# Kinetic inductance and quantum capacitance of a metallic ribbon

A metallic ribbon with one spin-degenerate subband carries two linear channels, one for each spin. Its kinetic inductance and quantum capacitance per length are

$$L_K=\frac{h}{4e^2v_F},\qquad C_Q=\frac{4e^2}{hv_F},\qquad L_KC_Q=\frac{1}{v_F^2}.$$

This guide derives them twice for a general number $M$ of channels and then sets $M=2$. Cover the text below each **Predict** prompt until you have an answer.

## Conventions

- A *channel* has one spin and one subband. It contains a right-moving branch with velocity $+v_F$ and a left-moving branch with velocity $-v_F$.
- The elementary charge is $e>0$, so an electron carries $-e$.
- $I$ is the current along $+x$, and $\rho$ is the charge per length relative to the neutral ribbon.
- Energies $\varepsilon$ are measured from the Fermi energy of the neutral, current-free ribbon.
- $L_K$ is defined by the excess band energy per length $\tfrac12L_KI^2$ of a neutral ribbon with current $I$.
- $C_Q$ is defined by the excess band energy per length $\rho^2/(2C_Q)$ of a current-free ribbon with charge $\rho$. Added electrons are supplied at $\varepsilon=0$.

Electrostatic and magnetic field energies are not part of these two definitions.

## Route 1: count states and add their energies

### Step 1. The density of states

Take a ribbon of length $\ell$ with periodic boundary conditions. Allowed wavenumbers are spaced by $2\pi/\ell$. On a linear branch, $|d\varepsilon/dk|=\hbar v_F$, so neighbouring levels are $hv_F/\ell$ apart. Each branch therefore has

$$g=\frac{1}{hv_F}$$

states per energy and per length. Let $\ell$ be long enough that sums over levels become integrals, and let the temperature be zero.

### Step 2. A current without charge

Fill every right-moving branch up to $\varepsilon=+\delta$ and every left-moving branch up to $\varepsilon=-\delta$, with $\delta>0$.

**Predict.** The right-movers gain electrons and the left-movers lose the same number. Do their two contributions to the current cancel or add?

They add. Each right branch gains $g\delta$ electrons per length, which contribute $(-e)(g\delta)(v_F)$. Each left branch loses $g\delta$ electrons, which contributes $(-e)(-g\delta)(-v_F)$. The two terms are equal, and $M$ channels give

$$I=-2Meg\delta v_F=-\frac{2Me\,\delta}{h}.$$

The velocity has cancelled against the density of states.

Now find the energy. The added right-movers cost

$$\int_0^{\delta}\varepsilon g\,d\varepsilon=\frac{\delta^2}{2hv_F}$$

per branch. Emptying the left-moving states between $-\delta$ and $0$ removes negative energies, which costs

$$-\int_{-\delta}^{0}\varepsilon g\,d\varepsilon=\frac{\delta^2}{2hv_F}.$$

The excess energy per length in all channels is thus

$$u=\frac{M\delta^2}{hv_F}.$$

Setting $u=\tfrac12L_KI^2$ gives

$$L_K=\frac{2u}{I^2}=\frac{2M\delta^2}{hv_F}\,\frac{h^2}{4M^2e^2\delta^2}=\frac{h}{2Me^2v_F}.$$

### Step 3. A charge without current

Next fill both branches of every channel up to $+\delta$.

**Predict.** How does the energy compare with that of Step 2?

It is the same. All $2M$ branches now gain electrons, and each costs $\delta^2/(2hv_F)$, so again $u=M\delta^2/(hv_F)$. The currents of the two branches cancel, while their charges add:

$$\rho=-2Meg\delta=-\frac{2Me\,\delta}{hv_F}.$$

Setting $u=\rho^2/(2C_Q)$ gives

$$C_Q=\frac{\rho^2}{2u}=\frac{4M^2e^2\delta^2}{h^2v_F^2}\,\frac{hv_F}{2M\delta^2}=\frac{2Me^2}{hv_F}.$$

### Step 4. Why the product has no channel count

At equal $\delta$, the states of Steps 2 and 3 have the same energy, and their current and charge obey $I=v_F\rho$. Hence

$$\tfrac12L_Kv_F^2\rho^2=\frac{\rho^2}{2C_Q}\quad\Longrightarrow\quad L_KC_Q=\frac1{v_F^2}.$$

**Predict.** A tube with two spin-degenerate subbands has $M=4$. What happens to the three results when you pass from the tube to the ribbon?

The channel count halves. $L_K$ doubles, $C_Q$ halves, and the product keeps its value:

| Conductor | $M$ | $L_K$ | $C_Q$ | $L_KC_Q$ |
|---|---|---|---|---|
| Tube, two subbands with spin | 4 | $h/(8e^2v_F)$ | $8e^2/(hv_F)$ | $1/v_F^2$ |
| Ribbon, one subband with spin | 2 | $h/(4e^2v_F)$ | $4e^2/(hv_F)$ | $1/v_F^2$ |

## Route 2: let a field accelerate the electrons

This route starts from the motion of the electrons and arrives at the equations of a transmission line.

### Step 1. One kinetic equation per branch

Let $s=+1$ label right-movers and $s=-1$ left-movers. In a total longitudinal field $\mathcal E(x,t)$ the force on an electron is $-e\mathcal E$. Without collisions, the occupation $f_s(x,k,t)$ obeys

$$\frac{\partial f_s}{\partial t}+sv_F\frac{\partial f_s}{\partial x}-\frac{e\mathcal E}{\hbar}\frac{\partial f_s}{\partial k}=0.$$

Choose a fixed window $k_1<k<k_2$ on each branch. One end lies among filled states and the other among empty states. Define the excess density

$$n_s=\int_{k_1}^{k_2}\bigl(f_s-f_s^{(0)}\bigr)\frac{dk}{2\pi},$$

where $f_s^{(0)}$ is the uniform, time-independent occupation of the neutral ribbon.

**Predict.** After integration over $k$, the field term depends on the occupations at the two window ends alone. What sign does it have for right-movers?

Integration gives

$$\frac{\partial n_s}{\partial t}+sv_F\frac{\partial n_s}{\partial x}=\frac{e\mathcal E}{h}\bigl[f_s(k_2)-f_s(k_1)\bigr].$$

On the right-moving branch energy rises with $k$, so the lower end is filled and the upper end empty. The bracket is $-1$. On the left-moving branch it is $+1$. Both cases are contained in

$$\frac{\partial n_s}{\partial t}+sv_F\frac{\partial n_s}{\partial x}=-s\,\frac{e\mathcal E}{h}.$$

A field along $+x$ pushes electrons towards $-x$: right-movers are lost and left-movers gained at equal rates. The shape of the occupation between the window ends has dropped out.

### Step 2. From branches to charge and current

For $M$ identical channels,

$$\rho=-eM(n_++n_-),\qquad I=-eMv_F(n_+-n_-).$$

Add the two branch equations. The field cancels, and multiplication by $-eM$ gives charge conservation:

$$\frac{\partial\rho}{\partial t}+\frac{\partial I}{\partial x}=0.$$

**Predict.** Which equation follows from the difference of the branch equations?

The difference is

$$\frac{\partial}{\partial t}(n_+-n_-)+v_F\frac{\partial}{\partial x}(n_++n_-)=-\frac{2e\mathcal E}{h}.$$

Multiply by $-eMv_F$:

$$\frac{\partial I}{\partial t}+v_F^2\frac{\partial\rho}{\partial x}=\frac{2Me^2v_F}{h}\,\mathcal E.$$

Solved for the field, this is

$$\mathcal E=\frac{h}{2Me^2v_F}\frac{\partial I}{\partial t}+\frac{hv_F}{2Me^2}\frac{\partial\rho}{\partial x}.$$

### Step 3. Read off the inductance

Let the field and current be uniform and the ribbon neutral. The last term vanishes. The field supplies power $\mathcal EI$ per length, and

$$\mathcal EI=\frac{h}{2Me^2v_F}\,I\frac{dI}{dt}=\frac{d}{dt}\left(\frac12\,\frac{h}{2Me^2v_F}\,I^2\right).$$

By the definition of $L_K$, the coefficient is $L_K=h/(2Me^2v_F)$.

### Step 4. Read off the capacitance

Now let the ribbon rest in a static potential $\phi(x)$, with $I=0$ and $\mathcal E=-d\phi/dx$. Then

$$\frac{d}{dx}\left(\phi+\frac{hv_F}{2Me^2}\rho\right)=0.$$

In equilibrium the electrochemical potential $\mu-e\phi$ is uniform, where $\mu$ is the local filling energy. With $\mu=0$ and $\rho=0$ where $\phi=0$, the two conditions give

$$-\frac{\mu}{e}=-\phi=\frac{hv_F}{2Me^2}\rho.$$

Adding charge $d\rho$ at this filling requires the band energy $(-\mu/e)\,d\rho$. Integration from zero yields

$$\frac12\,\frac{hv_F}{2Me^2}\,\rho^2=\frac{\rho^2}{2C_Q},\qquad C_Q=\frac{2Me^2}{hv_F}.$$

The product is again $1/v_F^2$, and $M=2$ gives the ribbon's values.

## What each route assumes

Both routes take linear branches with one common speed $v_F$, identical channels, and fillings that stay within the linear range. Both leave out exchange and correlation between electrons.

| | Route 1 | Route 2 |
|---|---|---|
| Occupation | Sharp filling at zero temperature | Any profile with one filled and one empty window end for the field equation; equilibrium filling for $C_Q$ |
| Variation along $x$ | Uniform, long ribbon | Slow enough for the kinetic equation |
| Dynamics | None; two prescribed states are compared | Collisionless motion in a field |
| Electric interaction | Excluded from the band energy | Enters through the total field $\mathcal E$ |
| Source of the result | Energy quadratic in $\delta$ | Rate at which a field moves states past the Fermi points |

## Put the ribbon to work

Take a model ribbon with an assumed speed $v_F=$ 8 × 10⁵ m/s. The formulas for $M=2$ give

- $L_K=$ 8.07 mH/m,
- $C_Q=$ 194 pF/m.

At a current of magnitude 10⁻⁶ A, Route 1 gives a filling shift $\delta=hI/(4e)=$ 6.45 meV. Over a length of 1000 nm, the stored kinetic energy $\tfrac12L_KI^2\ell$ is 25.2 meV.

Now place a gate at fixed potential $\phi=0$ near the ribbon. Let the ribbon's potential follow its local charge, $\phi=\rho/C_E$, with an assumed electrostatic capacitance $C_E=$ 50 pF/m. Leave out magnetic induction.

**Predict.** Does the gate capacitance make a charge wave faster or slower than $v_F$?

Insert $\mathcal E=-\partial\phi/\partial x$ into the field equation:

$$L_K\frac{\partial I}{\partial t}=-\left(\frac1{C_E}+\frac1{C_Q}\right)\frac{\partial\rho}{\partial x}.$$

The two capacitances act in series. Differentiate with respect to $x$ and use charge conservation:

$$\frac{\partial^2\rho}{\partial t^2}=w^2\frac{\partial^2\rho}{\partial x^2},\qquad w=v_F\sqrt{1+\frac{C_Q}{C_E}}.$$

The wave is faster, because the electrostatic restoring force adds to that of the band energy. For the model ribbon $w=$ 1.77 × 10⁶ m/s, or 2.21 times $v_F$. In the limit $C_E\to\infty$ the potential $\phi$ vanishes, and the wave speed becomes $1/\sqrt{L_KC_Q}=v_F$.

The wave speed relative to $v_F$ is plotted against $C_E$, with $v_F=$ 8 × 10⁵ m/s and $M=2$ held fixed, once with both capacitances and once with the term $1/C_Q$ left out. The two curves lie close together where $C_E$ is well below $C_Q$. As $C_E$ grows, the full result levels off at $v_F$, while the curve without $1/C_Q$ crosses $v_F$ at $C_E=C_Q$ and keeps falling.

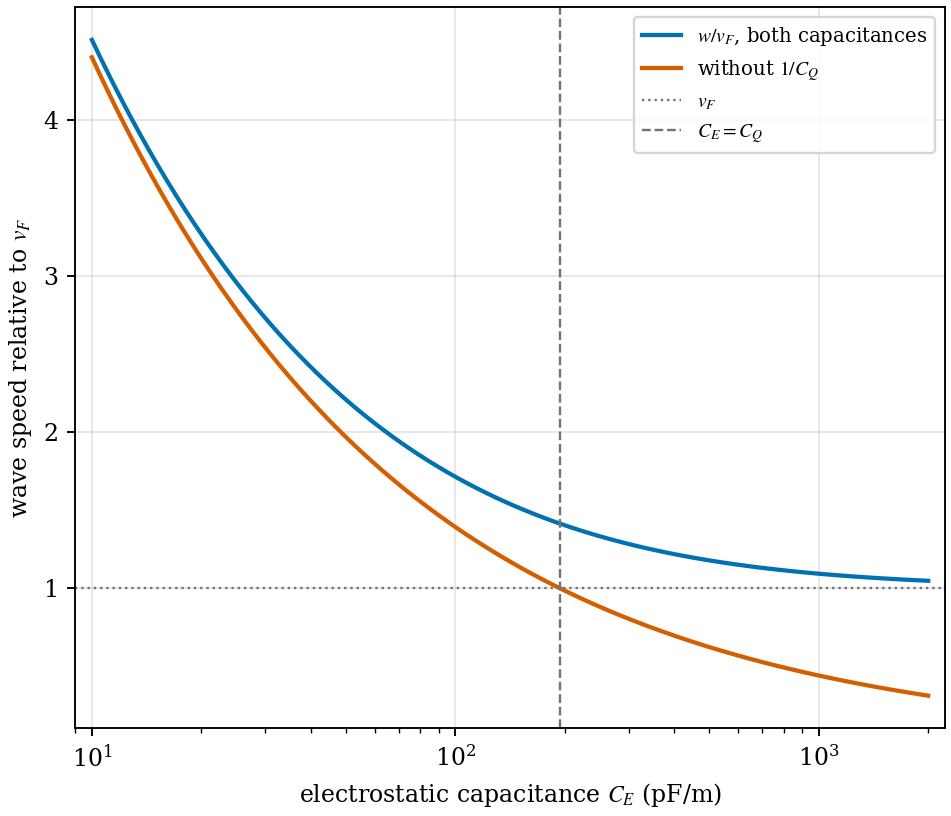

